# Short-range Casimir–Polder potential: one oscillator per atom

**On the premises.** Atomic units are used: energies in hartree, lengths in bohr, and the speed of light is $1/\alpha$, with $\alpha$ the fine-structure constant. Two neutral, isotropic ground-state atoms with $N_A$ and $N_B$ nonrelativistic electrons are held at zero temperature, at a distance $R$ much larger than their size. They couple to the field through their electric dipoles; exchange and spin couplings are left out. In fourth order of the coupling their interaction is the Casimir–Polder integral

$$V=-\frac{1}{\pi R^6}\int_0^\infty\alpha_A(i\omega)\,\alpha_B(i\omega)\,P(\alpha\omega R)\,d\omega,\tag{1}$$

$$P(x)=e^{-2x}\,(3+6x+5x^2+2x^3+x^4).$$

A subscripted $\alpha$ is a polarizability, $\alpha_A(i\omega)=\sum_k\nu_k/(\omega_k^2+\omega^2)$, with excitation energies $\omega_k>0$ and oscillator strengths $\nu_k\ge0$, continuum included. The Thomas–Reiche–Kuhn sum rule gives $\sum_k\nu_k=N_A$.

**On the statement.** "Short range" means $\alpha R\to0$ at fixed polarizabilities. In this limit

$$V=-\frac{C_6}{R^6}+\frac{\alpha^2W_4}{R^4}-\frac{7\alpha^3N_AN_B}{6\pi R^3}+\dots,\tag{2}$$

$$C_6=\frac3\pi\int_0^\infty\alpha_A\alpha_B\,d\omega,\qquad W_4=\frac1\pi\int_0^\infty\alpha_A\alpha_B\,\omega^2\,d\omega .$$

**On the missing cubic term.** The Taylor series $P=3-x^2+x^4+O(x^5)$ supplies $C_6$ and $W_4$. It has no $x^3$ term, and its $x^4$ term gives a divergent integral, because $\omega^4\alpha_A\alpha_B\to N_AN_B$ at high frequency. To find the third term of (2), we integrate first and expand afterwards.

**On the smallest model.** Let each atom be one electron bound isotropically and harmonically, with frequency $\omega_0$, to a fixed unit positive charge. The dipole operator connects the ground state to three degenerate p states, which exhaust the sum rule. Hence $N_A=N_B=1$ and

$$\alpha_A=\alpha_B=\frac1{\omega_0^2+\omega^2},\qquad C_6=\frac{3}{4\omega_0^3},\qquad W_4=\frac1{4\omega_0}.$$

With $u=\omega/\omega_0$ and $y=\alpha\omega_0R$, equation (1) becomes

$$V=-\frac{J(y)}{\pi\omega_0^3R^6},\qquad J(y)=\int_0^\infty\frac{P(yu)}{(1+u^2)^2}\,du .$$

**On doing the integral.** Two Laplace transforms are needed, both given by the sine and cosine integrals:

$$f=\int_0^\infty\frac{e^{-2yu}}{1+u^2}\,du=\mathrm{Ci}(2y)\sin2y+\left[\tfrac\pi2-\mathrm{Si}(2y)\right]\cos2y,$$

$$g=\int_0^\infty\frac{u\,e^{-2yu}}{1+u^2}\,du=-\mathrm{Ci}(2y)\cos2y+\left[\tfrac\pi2-\mathrm{Si}(2y)\right]\sin2y .$$

Write $I_n=\int_0^\infty u^ne^{-2yu}(1+u^2)^{-2}du$. Integration by parts gives $I_1=\tfrac12-yf$ and $I_2=\tfrac12f-yg$. Cancelling one factor $1+u^2$ gives $I_0=f-I_2$, $I_3=g-I_1$ and $I_4=1/(2y)-f-I_2$. The sum $J=3I_0+6yI_1+5y^2I_2+2y^3I_3+y^4I_4$ is then

$$J=\tfrac12(3-7y^2+y^4)\,f+(3y-3y^3+y^5)\,g+3y-\tfrac12y^3.\tag{3}$$

**On where the odd power comes from.** Regroup (3) as

$$J=\left[\tfrac\pi2-\mathrm{Si}(2y)\right]U+\mathrm{Ci}(2y)\,S+3y-\tfrac12y^3 .$$

Expanding the sines and cosines gives $U=\tfrac32-\tfrac12y^2-\tfrac32y^4+O(y^6)$ and $S=-\tfrac{44}{15}y^5+O(y^7)$. The logarithm in $\mathrm{Ci}$ therefore first enters at $y^5$. With $\mathrm{Si}(2y)=2y-\tfrac49y^3+O(y^5)$, the linear terms cancel and the cubic ones add to $1+\tfrac23-\tfrac12=\tfrac76$:

$$J=\frac{3\pi}4-\frac\pi4y^2+\frac76y^3-\frac{3\pi}4y^4+O(y^5\ln y).$$

Restoring $R$,

$$V=-\frac{3}{4\omega_0^3R^6}+\frac{\alpha^2}{4\omega_0R^4}-\frac{7\alpha^3}{6\pi R^3}+\frac{3\alpha^4\omega_0}{4R^2}+\dots\tag{4}$$

The first three terms are those of (2), and $\omega_0$ has dropped out of the third.

**On calling the second term a Breit term.** Put the $z$ axis along the line joining the atoms, and let $\mathbf q$ and $\mathbf p$ be each electron's displacement and momentum. For electrons at separation $\mathbf r$, the orbit–orbit Breit operator is

$$-\frac{\alpha^2}{2}\sum_{ij}p_{Ai}\left(\frac{\delta_{ij}}r+\frac{r_ir_j}{r^3}\right)p_{Bj}.$$

At leading order in size over distance, $\mathbf r$ becomes the internuclear vector. Together with the instantaneous dipole–dipole interaction, the coupling is $\sum_i(k_i\,q_{Ai}q_{Bi}+m_i\,p_{Ai}p_{Bi})$, where

$$(k_x,k_y,k_z)=\frac{(1,1,-2)}{R^3},\qquad(m_x,m_y,m_z)=-\frac{\alpha^2\,(1,1,2)}{2R}.$$

For $|k_i|<\omega_0^2$ and $|m_i|<1$, sum and difference coordinates are normal modes with frequencies $\sqrt{(1\pm m_i)(\omega_0^2\pm k_i)}$. To second order in the couplings, the zero-point energy shifts by

$$\sum_i\left(-\frac{k_i^2}{8\omega_0^3}+\frac{k_im_i}{4\omega_0}-\frac{\omega_0m_i^2}{8}\right).$$

Since $\sum_ik_i^2=6/R^6$, the first part is $-C_6/R^6$. Since $\sum_ik_im_i=\alpha^2/R^4$, the cross term is $\alpha^2W_4/R^4$. It is repulsive because the axial contribution outweighs the two transverse ones.

The last part, $-3\alpha^4\omega_0/(16R^2)$, differs from the fourth term of (4). Moreover, the mode frequencies are power series in $\alpha^2$ and contain no $\alpha^3$. This Hamiltonian thus reproduces (4) through order $\alpha^2$ and no further.

**On calling the third term an Araki–Sucher term.** That operator is $-(7\alpha^3/6\pi)\sum_{a<b}[r_{ab}^{-3}]_{\rm reg}$, summed over electron pairs, where the regularized distribution equals $r_{ab}^{-3}$ away from contact. Take its expectation value in the product of the atomic ground states. Pairs within one atom give a constant. Each of the $N_AN_B$ pairs across the gap gives $-7\alpha^3/(6\pi R^3)$ at leading order in size over distance. Their sum is the third term of (2), and it contains no excitation energy because it counts pairs.

**On passing to an arbitrary spectrum.** Subtract the first two Taylor terms by defining $h(x)=P(x)-3+x^2$. Then $h(0)=0$ and

$$h'(x)=2x\left[1-e^{-2x}(1+2x+x^3)\right].$$

For $x>0$ the exponential series gives $e^{2x}>1+2x+x^3$, so $h>0$. Two integrations by parts, with vanishing boundary terms, yield

$$\int_0^\infty\frac{h}{x^4}\,dx=\frac13\int_0^\infty\frac{h'}{x^3}\,dx=\frac23\int_0^\infty(4-x)\,e^{-2x}\,dx=\frac76 .$$

Equation (1) can now be rewritten, with no truncation, as

$$V=-\frac{C_6}{R^6}+\frac{\alpha^2W_4}{R^4}-\eta\,\frac{7\alpha^3N_AN_B}{6\pi R^3},\tag{5}$$

$$\eta=\frac67\int_0^\infty\left[\frac{\omega^4\alpha_A\alpha_B}{N_AN_B}\right]_{\omega=x/(\alpha R)}\frac{h(x)}{x^4}\,dx .$$

Each $\omega^2/(\omega_k^2+\omega^2)$ rises with $\omega$, so by the sum rule the bracket rises from 0 to 1. Thus $0<\eta<1$, $\eta$ falls as $R$ grows, and monotone convergence gives $\eta\to1$ as $\alpha R\to0$. This proves (2). It also shows that the integral (1) lies between the two-term and three-term truncations of (2) at every $R$.

**On numbers for Li–Li.** Represent the valence electron of each lithium atom by an oscillator with an assumed $\omega_0=0.07$ hartree; the numbers below belong to this model. Then $C_6=2187$ and $W_4=3.57$ in atomic units, and $y=1$ at $R=1958$ bohr. At $R=100$ bohr the three terms of (2) are −2.19 × 10⁻⁹, 1.90 × 10⁻¹² and −1.44 × 10⁻¹³ hartree.

The table gives the fractional weakening $D=1+R^6V/C_6=1-4J/(3\pi)$ from (3), its two truncations, and $\eta$.

| $R$ (bohr) | $y$ | $D$ | $y^2/3$ | $y^2/3-14y^3/(9\pi)$ | $\eta$ |
|---|---|---|---|---|---|
| 20 | 0.0102 | 3.427 × 10⁻⁵ | 3.479 × 10⁻⁵ | 3.426 × 10⁻⁵ | 0.980 |
| 100 | 0.0511 | 8.094 × 10⁻⁴ | 8.698 × 10⁻⁴ | 8.038 × 10⁻⁴ | 0.915 |
| 500 | 0.255 | 0.01592 | 0.02174 | 0.01349 | 0.707 |
| 2000 | 1.02 | 0.1354 | 0.3479 | −0.1801 | 0.403 |

In each row $D$ lies between the truncations, as (5) requires. The three-term truncation changes sign at $y=3\pi/14$, or $R=1318$ bohr. In contrast, $D$ stays positive, because $P'=h'-2x<0$ implies $P<3$.

The fractional weakening $D$ is plotted against $R$ together with its two truncations, for one oscillator per atom with $\omega_0=0.07$ hartree. It runs between them at every distance, and they follow it closely only for $y\ll1$. Farther out the two-term truncation climbs too fast and the three-term one turns over and crosses zero at $R=1318$ bohr, while $D$ keeps rising.

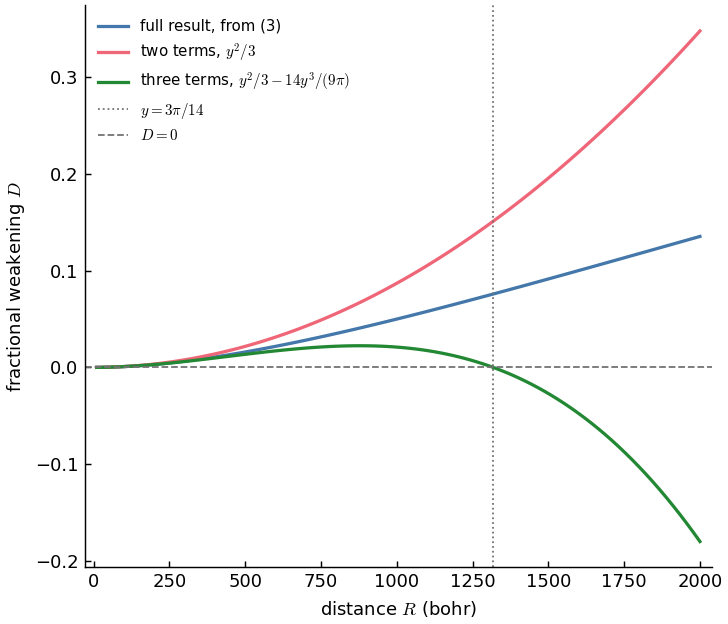

**On whether $N$ is 1 or 3 for lithium.** Add to each atom two independent core electrons with an assumed frequency $\omega_c=2.5$ hartree. The polarizability gains $2/(\omega_c^2+\omega^2)$, and $N_A=N_B=3$. With $y_c=\alpha\omega_cR$, partial fractions give

$$-\pi R^6V=\frac{J(y)}{\omega_0^3}+\frac{4J(y_c)}{\omega_c^3}+\frac{4}{\omega_c^2-\omega_0^2}\left[\frac{M(y)}{\omega_0}-\frac{M(y_c)}{\omega_c}\right],$$

where polynomial division gives

$$M(y)=\int_0^\infty\frac{P(yu)}{1+u^2}\,du=(3-5y^2+y^4)f+(6y-2y^3)g+\tfrac{13}4y-\tfrac12y^3 .$$

Summing over the modes $k$ of one atom and $l$ of the other,

$$C_6=\frac32\sum_{kl}\frac{\nu_k\nu_l}{\omega_k\omega_l(\omega_k+\omega_l)},\qquad W_4=\frac12\sum_{kl}\frac{\nu_k\nu_l}{\omega_k+\omega_l}.$$

The core raises $C_6$ by 0.62 percent and $W_4$ by 33 percent, while it multiplies the $R^{-3}$ coefficient by 9. At the four tabulated distances $\eta$ drops to 0.713, 0.397, 0.165 and 0.0684. All three electrons count in the limit (2), but the expansion now requires $y_c\ll1$ as well, which means $R\ll1/(\alpha\omega_c)=54.8$ bohr.